# Notes: Fermi-level referencing and the secondary cutoff of a gold film

## What I want to show

A gold film is wired to an electron analyser and lit with Al K-alpha light of photon energy $h\nu=$ 1486.6 eV. I want two statements out of one small model:

1. the kinetic energy of a photoelectron, as the analyser receives it, contains the analyser's work function $\phi_A$ and not the sample's $\phi_s$;
2. the sample's work function sits in the width of the spectrum, provided that the bias puts the sample's vacuum level at or above the analyser's.

The proviso in the second statement comes out of the algebra below, and an aluminium film in the same analyser shows what happens without it.

## Conventions

- $e>0$. The sample is held at voltage $-U/e$ relative to the analyser, so positive $U$ means a negative sample and a sample Fermi level raised by $U$.
- The zero of energy is the analyser's Fermi level. The sample's Fermi level is then at $U$.
- A work function is the energy from a metal's Fermi level to the potential energy of an electron at rest just outside its surface, called the vacuum level there.
- Binding energies $E_B\ge 0$ count downwards from the sample's Fermi level.
- $K$ is the kinetic energy just outside the analyser's entrance surface, and $K_s$ that just outside the sample.

## The model

The sample has two occupied levels: one at the Fermi level ($E_B=0$) and one deep level at an assumed $E_B=$ 100 eV. Sample and analyser are two parallel plates, and electrons move along the normal. I need three ingredients.

**Charge.** The plates form a capacitor $C=\varepsilon_0A/d$, without edge fields. I let $n$ electrons pass through the wire from sample to analyser, treat $n$ as continuous, and take both work functions as independent of $n$.

**Light.** A photon lifts an electron from level $j$ to the energy $\varepsilon_j=h\nu-E_j$ above the sample's Fermi level. Both levels are excited equally often.

**Loss.** With probability $p$ the electron keeps $\varepsilon_j$. Otherwise it ends at an energy $\varepsilon$ spread evenly between 0 and $\varepsilon_j$. It leaves the metal if $\varepsilon>\phi_s$, and the analyser takes it if $K>0$.

For the gold film I let all grains expose (111) faces and use $\phi_s=$ 5.33 eV (compiled value, Patra 2017). For the aluminium film I let all grains expose (100) faces and use 4.31 eV (compiled value, Tran 2019). The analyser has an assumed $\phi_A=$ 4.5 eV, which lies between the two.

## Step 1: the contact potential

Taking an electron out of the sample costs $\phi_s$, and putting it into the analyser returns $\phi_A$. The voltage source in the wire takes up $U$ for each electron that runs from sample to analyser. With the field energy of the capacitor, the total is

$$G(n)=n(\phi_s-\phi_A+U)+\frac{e^2n^2}{2C}.$$

The derivative vanishes at

$$\frac{e^2n}{C}=\phi_A-\phi_s-U ,$$

and the second derivative $e^2/C$ is positive, so this is the minimum. The sample has lost $n$ electrons and the analyser has gained them. An electron outside the analyser therefore has a potential energy higher by $e^2n/C$ than one outside the sample. I call the opposite difference $\Delta$:

$$\Delta\equiv V_s-V_A=U+\phi_s-\phi_A .$$

This agrees with the two vacuum levels read directly from the conventions, $V_s=U+\phi_s$ and $V_A=\phi_A$. The capacitance has dropped out of $\Delta$. It sets how many electrons must move. For an assumed plate area of 1 cm² and an assumed gap of 1 cm, at $U=0$, the gold film takes up 4.59 × 10⁵ electrons from the analyser, and the aluminium film gives 1.05 × 10⁵ electrons to it.

## Step 2: the lines

Outside the sample an unscattered electron has

$$K_s=h\nu-E_B-\phi_s .$$

On the way to the analyser it gains $V_s-V_A=\Delta$. Hence

$$K=K_s+\Delta=h\nu-E_B-\phi_A+U .$$

The sample's work function has cancelled: the $\phi_s$ paid at the surface cancels against the $\phi_s$ contained in $\Delta$. At $U=0$ this is the usual

$$K=h\nu-E_B-\phi_A .$$

I follow the deep level through both films at $U=0$, giving it the same binding energy in each:

| film | $K_s$ (eV) | $\Delta$ (eV) | $K$ (eV) |
|---|---|---|---|
| gold | 1381.27 | 0.83 | 1382.10 |
| aluminium | 1382.29 | -0.19 | 1382.10 |

The electrons leave the two surfaces with different kinetic energies and arrive with the same one.

The level at the Fermi energy arrives at

$$K_F=h\nu-\phi_A+U ,$$

which is 1482.10 eV at $U=0$ for either film. Read the other way, $\phi_A=h\nu+U-K_F$. The Fermi level calibrates the analyser and says nothing about $\phi_s$.

### What the wire does

If I cut the wire while both plates are neutral, then $n=0$ and $\Delta=0$. The vacuum levels now agree instead of the Fermi levels, and for the first electron emitted $K=K_s=h\nu-E_B-\phi_s$. The same deep level would then arrive 1.02 eV higher from aluminium than from gold. So electrical contact is the premise that removes $\phi_s$ from the line positions.

## Step 3: the cutoff

A scattered electron with energy $\varepsilon$ above the sample's Fermi level has total energy $U+\varepsilon$. Between the plates the potential energy is linear, so its largest value lies at one of the two ends. The electron gets across if its total energy exceeds both $V_s$ and $V_A$:

$$\varepsilon>\phi_s\qquad\text{and}\qquad \varepsilon>\phi_A-U .$$

The lower limit of the received spectrum is therefore

$$K_c=\max(0,\Delta).$$

For $\Delta\ge0$ the slowest electrons that leave the sample are accelerated to $K=\Delta$, and the cutoff is made at the sample. For $\Delta<0$ some electrons leave the sample and are turned back before the analyser. The cutoff then sits at $K=0$ and is made at the analyser.

The whole spectrum of the model, per excited electron, is

$$S(K)=\frac12\sum_{j}\left[p\,\delta(K-K_j)+\frac{1-p}{\varepsilon_j}\,\Theta(K-K_c)\,\Theta(K_j-K)\right],$$

with $K_j=h\nu-E_j-\phi_A+U$ and $K_c<K_j$ for both levels. It has two lines, each with a flat plateau below it, and both plateaus end at the same $K_c$.

## Step 4: the width

I define the work function that one would read from the spectrum,

$$\phi^*\equiv h\nu-(K_F-K_c).$$

Inserting $K_F$ and $K_c$ gives

$$\phi^*=\phi_A-U+\max(0,\,U+\phi_s-\phi_A)=\max(\phi_s,\;\phi_A-U).$$

This is the closed result of the model. In words: the reading equals $\phi_s$ if $U\ge\phi_A-\phi_s$, and otherwise it equals $\phi_A-U$, which does not contain the sample at all.

I put in three settings of the bias:

| film | $U$ (eV) | $K_F$ (eV) | $K_c$ (eV) | $\phi^*$ (eV) |
|---|---|---|---|---|
| gold | −1 | 1481.10 | 0 | 5.50 |
| gold | 0 | 1482.10 | 0.83 | 5.33 |
| gold | 5 | 1487.10 | 5.83 | 5.33 |
| aluminium | −1 | 1481.10 | 0 | 5.50 |
| aluminium | 0 | 1482.10 | 0 | 4.50 |
| aluminium | 5 | 1487.10 | 4.81 | 4.31 |

Gold gives its work function without bias, because $\phi_s>\phi_A$. Aluminium without bias gives the analyser's work function. It needs $U$ of at least 0.19 eV before the reading becomes its own. With the sample biased positively by 1 V the two films read the same, although their work functions differ.

Both curves fall along the same straight line until each levels off at its own film's work function, gold at $U=$ -0.83 eV and aluminium at $U=$ 0.19 eV. They show the reading $\phi^*$ against the bias $U$, with the analyser's work function held at $\phi_A=$ 4.5 eV.

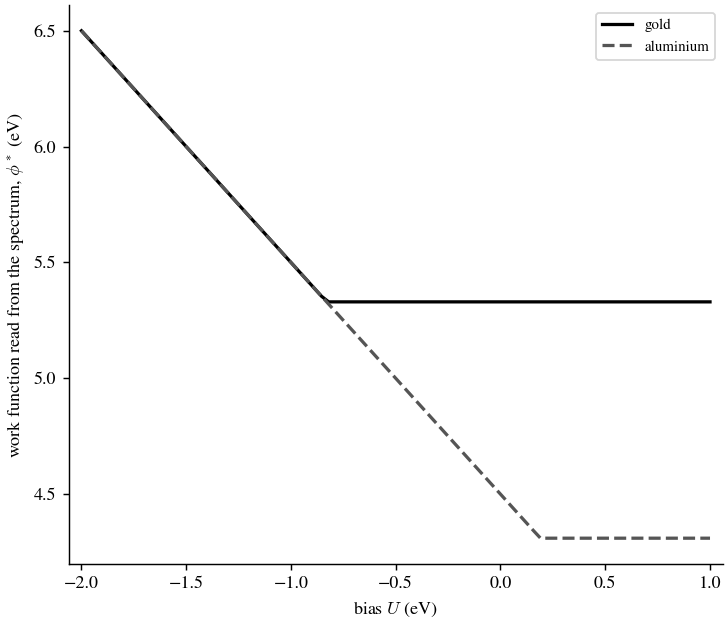

### A check that needs no knowledge of $\phi_A$

The closed form supplies a criterion. I raise $U$ by some $\delta>0$ and read $\phi^*$ again.

- If $\phi^*$ is unchanged, the first reading was already $\phi_s$. Otherwise it would have been $\phi_A-U>\phi_s$, and a larger $U$ would have lowered it.
- If $\phi^*$ falls, the first reading was the analyser's, and I go on raising $U$ until the reading stops moving.

Since $\phi^*\ge\phi_s$, an insufficient bias can make the work function look too large but never too small.

## Step 5: the same number by counting

The model offers a second route to $\phi^*$. Of the electrons excited from the Fermi level, the fraction received is

$$R_F=p+(1-p)\int_{\phi^*}^{h\nu}\frac{d\varepsilon}{h\nu}=p+(1-p)\left(1-\frac{\phi^*}{h\nu}\right).$$

Solving for the reading,

$$\phi^*=h\nu\,\frac{1-R_F}{1-p}.$$

The missing electrons measure the work function. For gold with $U=0$ they make up 0.359 % of the scattered ones. 

## Step 6: grains of two kinds

A polycrystalline film can expose more than one face. I let a fraction $a=$ 0.7 (assumed) of the area keep the (111) value and give the rest an assumed work function of 5.1 eV. Both kinds of grain are lit equally, and I let each electron travel in the linear potential that belongs to its own grain.

All grains share one Fermi level, so $K_F$ is common and the lines stay single. The vacuum levels differ, so at $U=0$ the cutoff splits into two steps, at 0.60 eV and 0.83 eV. In the interval between them the analyser receives electrons from the second kind of grain alone. Near the cutoff the plateau therefore rises first to the fraction $1-a$ of its full height, and then to all of it.

If I take the lowest edge as $K_c$, I get

$$\phi^*_{\text{edge}}=\min(\phi_1,\phi_2),$$

here 5.1 eV. If I use the count of Step 5, I get the area mean

$$\phi^*_{\text{count}}=a\phi_1+(1-a)\phi_2 ,$$

here 5.26 eV. The two routes agree for a uniform film and part for a mixed one. Both formulas assume that the bias is sufficient for each kind of grain.

## Step 7: reading the edge with finite resolution

Now I return to the uniform gold film at $U=$ 5 eV and let the analyser spread each energy by a normalised Gaussian of standard deviation $\sigma$. I treat the plateau as unbounded above. The cutoff, scaled to the plateau height, becomes

$$g(K)=\frac12\left[1+\operatorname{erf}\!\left(\frac{K-K_c}{\sqrt2\,\sigma}\right)\right].$$

The half-height point is at $K_c$, so reading there leaves $\phi^*=\phi_s$. Suppose instead that I draw the tangent at the steepest point and extend it to the baseline. The slope there is $1/(\sigma\sqrt{2\pi})$ and the height is $1/2$, so the tangent meets zero at

$$K_c'=K_c-\sigma\sqrt{\frac{\pi}{2}} .$$

With $K_F$ held at its true value, the work function comes out too small by $\sigma\sqrt{\pi/2}$. For an assumed full width at half maximum of 0.4 eV, $\sigma$ is 0.170 eV and the deficit is 0.213 eV. The gold film would then read 5.12 eV. Since the deficit is known in terms of $\sigma$, I can add it back.

## Step 8: errors of the energy scale

Let the analyser display $(1+\gamma)K+c$ instead of $K$. The offset $c$ cancels in $K_F-K_c$, but the gain error does not. For sufficient bias

$$\phi^*=h\nu-(1+\gamma)(h\nu-\phi_s)=\phi_s-\gamma\,(h\nu-\phi_s).$$

The work function is a small difference between two large energies, and $\gamma$ multiplies the large one. An assumed $\gamma=$ 0.01 % lowers the gold reading by 0.148 eV. The bias check of Step 4 does not reveal this error, because $\phi^*$ stays unchanged when $U$ is raised.

## Comparison with the general statement

How much of this depended on two levels, flat losses and flat plates? I go through the two results again without them.

**Lines.** Let the sample have any number of interacting electrons, with ground-state energy $E_N$ and a final state $E^{*}_{N-1}$ after emission. I measure these energies with the sample's Fermi level as zero of the one-electron energy and define $E_B=E^{*}_{N-1}-E_N$. Energy conservation gives the outgoing electron $h\nu-E_B$ above the sample's Fermi level, hence

$$K=h\nu-E_B-\phi_A+U .$$

This is the model's formula. It uses electrical contact, static fields along the path and no energy loss, and the two-level sample is the case in which $E_B$ is a level energy.

**Cutoff.** Let the potential energy along the path have any shape $V(x)$, with $V_{\max}$ its largest value, the end points included. An electron crosses in one dimension if its total energy exceeds $V_{\max}$. If the sample supplies electrons at all energies just above this value, then $K_c=V_{\max}-\phi_A$ and

$$\phi^*=V_{\max}-U .$$

This equals $\phi_s$ precisely when $V_{\max}=U+\phi_s$, that is, when no point of the path lies higher than the sample's own vacuum level. For a linear potential the condition reduces to $U\ge\phi_A-\phi_s$, as in Step 4. The form of the loss spectrum has dropped out; it sets the height of the signal at the cutoff and not its position.

**Fermi edge.** A metal with a band has an edge at $K_F$ where my model has a line. For a constant density of states and constant emission probability, the edge has the shape of the Fermi function $f$. Relative to the Fermi level, $f-\tfrac12$ is odd. Spreading it with an even resolution function leaves it odd, so the half-height point remains at $K_F$ at any temperature.

With these premises the general statement reads

$$K=h\nu-E_B-\phi_A+U,\qquad \phi_s=h\nu-(K_F-K_c)\quad\text{for } V_{\max}=U+\phi_s ,$$

and the two-level film between flat plates obeys it for every bias with $U\ge\phi_A-\phi_s$.